\section*{1. A Gaussian kernel for the Hubbard model}

Take two localised orbitals in a doped semiconductor as a model double dot. Each site $j$ has level energy $\varepsilon$, measured from the chemical potential, and repulsion $U>0$. A real amplitude $t$ connects the sites. With $N_{j\sigma}=c_{j\sigma}^\dagger c_{j\sigma}$ and $\sigma=\pm1$ for the two spins,
\begin{equation}
H=\sum_\sigma c_\sigma^\dagger h c_\sigma+U\sum_j N_{j\uparrow}N_{j\downarrow},\qquad h=\begin{pmatrix}\varepsilon&-t\\-t&\varepsilon\end{pmatrix}.
\end{equation}
The unnormalised thermal operator $\rho=e^{-\beta H}$, with $\beta=1/k_BT$, obeys $d\rho/d\beta=-\tfrac12(H\rho+\rho H)$ and $\rho(0)=1$.

For one spin, define
\begin{equation}
\Lambda(n)=\det(1-n):\exp\{c^\dagger[(1-n)^{-1}-2]c\}:\;.
\end{equation}
Put $G=n(1-n)^{-1}$. The normally ordered exponential equals $\exp(c^\dagger \ln G\,c)$ for invertible $G$, and its trace is $\det(1+G)=1/\det(1-n)$. Hence $\mathrm{Tr}\,\Lambda=1$.

\textbf{Predict:} what does $\Lambda$ become for one mode? It has weight $1-n$ on the empty state and $n$ on the filled state. So $\Lambda(n)=(1-n)\Lambda(0)+n\Lambda(1)$: the set is overcomplete.

Multiplying from the left by $e^{\eta c^\dagger kc}$ replaces $G$ by $e^{\eta k}G$. Differentiate at $\eta=0$, using $n=1-(1+G)^{-1}$. With $\partial_A$ the derivative along the matrix direction $A$,
\begin{equation}
c^\dagger kc\,\Lambda=[\mathrm{tr}(kn)+\partial_{(1-n)kn}]\Lambda,\qquad
\Lambda\,c^\dagger kc=[\mathrm{tr}(kn)+\partial_{nk(1-n)}]\Lambda .
\end{equation}
Polynomial continuation covers singular $n$. For one mode this reads $c^\dagger c\Lambda=[n+n(1-n)\partial_n]\Lambda$.

\section*{2. Where positive diffusion comes from}

Let $P_j$ project on site $j$, and let $A_{j\sigma}=(1-n_\sigma)P_jn_\sigma$ and $B_{j\sigma}=n_\sigma P_j(1-n_\sigma)$. The left half of the interaction contributes the second-order term $-\tfrac12U\partial_{A_{j\uparrow}}\partial_{A_{j\downarrow}}$, in which derivatives act on the kernel alone.

\textbf{Predict:} is this a valid diffusion term? Its quadratic form has one positive and one negative eigenvalue, so it is not. The kernel supplies the repair. The traces
\begin{equation}
\mathrm{Tr}[e^{c^\dagger Kc}\Lambda(n)]=\det(1-n+e^Kn)
\end{equation}
determine $\Lambda$, because the operators $e^{c^\dagger Kc}$ span the number-conserving operators. A determinant is affine under a rank-one change of its matrix. Since $A_{j\sigma}$ has rank at most one, $\partial_{A_{j\sigma}}^2\Lambda=0$, and
\begin{equation}
-\tfrac12U\partial_{A_{j\uparrow}}\partial_{A_{j\downarrow}}\Lambda_\uparrow\Lambda_\downarrow
=\tfrac14U(\partial_{A_{j\uparrow}}-\partial_{A_{j\downarrow}})^2\Lambda_\uparrow\Lambda_\downarrow .
\end{equation}
The right half works likewise with $B_{j\sigma}$.

Write $\rho=\int P\,\Omega\,\Lambda(n_\uparrow)\Lambda(n_\downarrow)$, with $P$ a probability density over $n_\uparrow,n_\downarrow$ and a weight $\Omega$. Assume that the stochastic paths exist up to $\beta$ and that partial integration leaves no boundary terms. The resulting Fokker--Planck equation for $P$ corresponds to the Itô equations
\begin{align}
dn_\sigma={}&-\tfrac12[(1-n_\sigma)k_\sigma n_\sigma+n_\sigma k_\sigma(1-n_\sigma)]d\beta\notag\\
&+\sigma\sqrt{U/2}\sum_j(A_{j\sigma}dW_j+B_{j\sigma}dW'_j),\\
d\Omega={}&-\Omega\Big[\sum_\sigma\mathrm{tr}(hn_\sigma)+U\sum_j(n_\uparrow)_{jj}(n_\downarrow)_{jj}\Big]d\beta ,
\end{align}
where $k_\sigma=h+U\sum_j(n_{-\sigma})_{jj}P_j$. The real Wiener increments are independent, each with variance $d\beta$. Starting from $n_\sigma=\tfrac12$ and $\Omega=16$, all coefficients are real, and $\Omega$ stays positive as the exponential of a real integral.

\section*{3. Count the dimensionless groups}

\textbf{Predict:} how many groups govern $\ln Z$, with $Z=\mathrm{Tr}\,\rho$? The four quantities $\beta,U,\varepsilon,t$ contain one independent dimension, energy, which leaves three groups:
\begin{equation}
u=\beta U,\qquad a=\beta(\varepsilon+U/2),\qquad v=\beta t .
\end{equation}
They measure repulsion, distance from half filling, and hopping.

\section*{4. Repulsion alone: a solvable phase-space density}

Set $a=v=0$ and consider one site, with occupations $x=n_\uparrow$ and $y=n_\downarrow$. The two noises combine into one of variance $U\,d\beta$. Let $r=\ln[x/(1-x)]$. Itô's rule gives
\begin{equation}
dr=U\tanh(r/2)\,d\beta+\sqrt U\,dW,\qquad y=1-x,
\end{equation}
\begin{equation}
d\ln\Omega=U\left[\tfrac12-\tfrac14\,\mathrm{sech}^2(r/2)\right]d\beta .
\end{equation}
The bracket lies between $\tfrac14$ and $\tfrac12$, and one site starts at $\Omega=4$. Thus $u/4\le\ln(\Omega/4)\le u/2$ on every path.

Let $w(r)$ be the density of $r$ weighted by $\Omega$. With $u$ as evolution variable,
\begin{equation}
\partial_uw=\tfrac12\partial_r^2w-\partial_r[\tanh(r/2)w]+\left[\tfrac12-\tfrac14\,\mathrm{sech}^2(r/2)\right]w .
\end{equation}
\textbf{Predict:} which substitution removes the drift? Try $w=\cosh^2(r/2)\,\phi$. The first-derivative and potential terms cancel, leaving $\partial_u\phi=\tfrac12\partial_r^2\phi$. From $w=4\delta(r)$ at $u=0$,
\begin{equation}
w=\frac{4\cosh^2(r/2)}{\sqrt{2\pi u}}e^{-r^2/(2u)},\qquad Z_1=\int w\,dr=2(1+e^{u/2}).
\end{equation}
The Gaussian decay removes the boundary terms here, so this case needs no separate assumption about them.

Now locate the crossover. At $r=0$ the second derivative of $\ln w$ is $\tfrac12-1/u$. The density in $r$ therefore has one maximum for $u\le2$ and two for $u>2$, at the nonzero solutions of
\begin{equation}
\tanh(r_*/2)=r_*/u .
\end{equation}
Just above $u=2$, expanding the left side to third order gives $r_*^2\simeq6(u-2)$. For $u\gg1$, inserting $r_*\simeq u$ on the left gives $|r_*|\simeq u(1-2e^{-u})$. The two maxima carry opposite spin polarisation.

The single peak at $u=1$ becomes a flat top at $u=2$ and has split into two symmetric maxima at $u=4$. The curves show the weighted one-site density $w$, divided by $Z_1$ so that each has unit area, with $a=v=0$ held fixed.

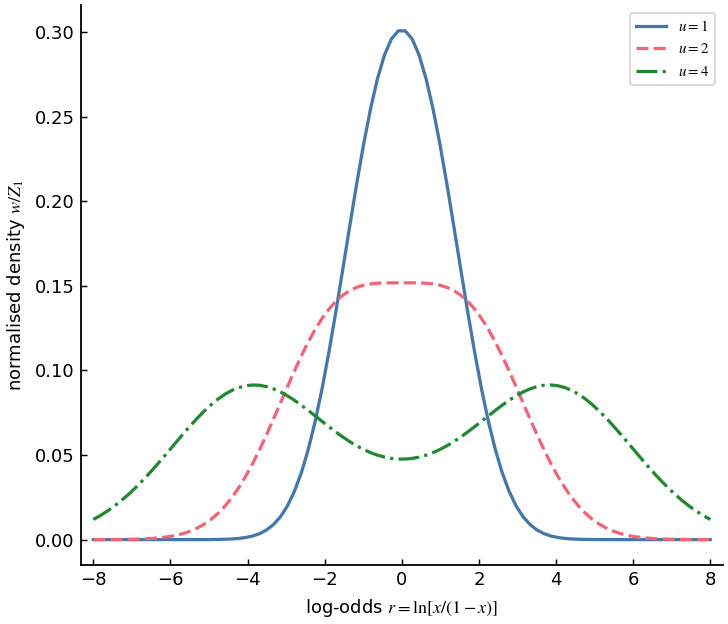

The double occupancy is $D=\langle N_\uparrow N_\downarrow\rangle=1/Z_1$:
\begin{equation}
D\simeq\begin{cases}\tfrac14-\tfrac{u}{16},&u\ll1,\\[2pt]\tfrac12e^{-u/2}(1-e^{-u/2}),&u\gg1.\end{cases}
\end{equation}

\section*{5. Move away from half filling}

Keep $v=0$ and allow $a\ne0$. The four states of a site give $Z_1=1+2e^{u/2-a}+e^{-2a}$ and mean occupation
\begin{equation}
\nu=1-\frac{\sinh a}{\cosh a+e^{u/2}} .
\end{equation}
\textbf{Predict:} does repulsion make the filling stiffer? Expanding at fixed $u$ gives $\nu=1-a/(1+e^{u/2})+O(a^3)$, whose slope shrinks in magnitude as $u$ grows. So it does near half filling.

In the opposite regime put $X=e^{-\beta\varepsilon}=e^{u/2-a}$. For $X\ll1$,
\begin{equation}
\nu=2X-(4-2e^{-u})X^2+O(X^3).
\end{equation}
Negative $a$ follows from $\nu(-a)=2-\nu(a)$.

Define the crossover by $\nu=\tfrac12$. This gives $3e^{-u}X^2+2X=1$, whose positive root yields
\begin{equation}
a_{1/2}=\frac u2+\ln\left(1+\sqrt{1+3e^{-u}}\right)
\simeq\begin{cases}\ln3+u/4,&u\ll1,\\u/2+\ln2+\tfrac34e^{-u},&u\gg1.\end{cases}
\end{equation}

\section*{6. Switch on hopping}

Return to $a=0$ with two sites. The trace of $e^{-\beta H}$ gives the limits directly. Changing the sign of $c_{2\sigma}$ reverses $t$, so $\ln Z$ is even in $v$. Let $H_0$ be $H$ at $t=0$ and $V$ the hopping term. The second-order part is
\begin{equation}
Z^{(2)}=\frac\beta2\int_0^\beta d\tau\,\mathrm{Tr}[e^{-(\beta-\tau)H_0}Ve^{-\tau H_0}V].
\end{equation}
There are four hops: two spins and two directions. For each, the opposite spin has four configurations. Two leave the energy at $-U/2$, one raises it from $-U$ to $0$, and one lowers it from $0$ to $-U$. The trace is therefore $4t^2[2e^{u/2}+e^{u-\tau U}+e^{\tau U}]$. Integrate and divide by $Z_1^2$:
\begin{equation}
\ln Z=2\ln Z_1+v^2f(u)+O(v^4),\qquad
f(u)=\frac{1+(2/u)\sinh(u/2)}{4\cosh^2(u/4)} .
\end{equation}
\textbf{Predict:} how does $f$ fall when repulsion dominates? The limits are
\begin{equation}
f\simeq\begin{cases}\tfrac12-u^2/48,&u\ll1,\\1/u+(1-2/u)e^{-u/2},&u\gg1.\end{cases}
\end{equation}
The leading forms $\tfrac12$ and $1/u$ meet at $u=2$, where the phase-space density splits. At large $u$ the correction is $\beta t^2/U$: hopping enters through virtual double occupation.

For large $v$ at fixed $t/U<\tfrac12$, the lowest state controls $\ln Z$. The covalent singlet at $-U$ and the symmetric ionic singlet at $0$ couple with strength $2t$ in magnitude. Diagonalisation puts the ground state at $-U-J$, with
\begin{equation}
J=\tfrac12\left(\sqrt{U^2+16t^2}-U\right)\simeq\frac{4t^2}{U}-\frac{16t^4}{U^3}\quad(t\ll U).
\end{equation}
The triplet at $-U$ is the next level, since the lowest states with one or three electrons lie at $-U/2-t$. Hence
\begin{equation}
\ln Z\simeq\beta(U+J)+3e^{-\beta J},\qquad \beta J\gg1 .
\end{equation}
The spin crossover is at $k_BT\sim J$.

For weak repulsion at any fixed $v$, write each site's energy as $U(N_\uparrow-\tfrac12)(N_\downarrow-\tfrac12)-U/4$. The product averages to zero in the free, half-filled state, so
\begin{equation}
\ln Z=4\ln[2\cosh(v/2)]+u/2+O(u^2).
\end{equation}
At $u=0$ this becomes $2v+4e^{-v}$ for $v\gg1$, and $4\ln2+v^2/2$ for $v\ll1$.

\section*{7. Put numbers on the double dot}

Choose assumed values $U=5$ meV and $t=0.25$ meV, with $a=0$. The numbers below belong to this model. The density splits at $T=U/(2k_B)=29.0$ K, and the spin crossover is at $J/k_B=0.575$ K.

\textbf{Predict:} at which of the three temperatures below does the one-site density have two maxima?

\begin{center}
\begin{tabular}{lccc}
$T$ (K) & 4 & 40 & 300\\ \hline
$u$ & 14.5 & 1.45 & 0.193\\
$v$ & 0.725 & 0.0725 & 0.00967\\
$D$ at $v=0$ & 3.54 × 10⁻⁴ & 0.163 & 0.238\\
$v^2f(u)$ & 0.0366 & 0.00242 & 4.67 × 10⁻⁵\\
$\ln Z-2\ln Z_1$, full trace & 0.0382 & 0.00242 & 4.67 × 10⁻⁵
\end{tabular}
\end{center}

The first column alone has $u>2$. Its maxima lie at $r_*=\pm14.5$. The last two rows compare the second-order hopping term with the trace over all 16 states. Half occupation without hopping requires $a_{1/2}=7.95$ at 4 K, which corresponds to $\varepsilon=0.239$ meV.

\textbf{Last prediction:} double $U$, $t$ and $T$ together at $a=0$. Which table entries below the temperature row change? None, because $u$ and $v$ are unchanged.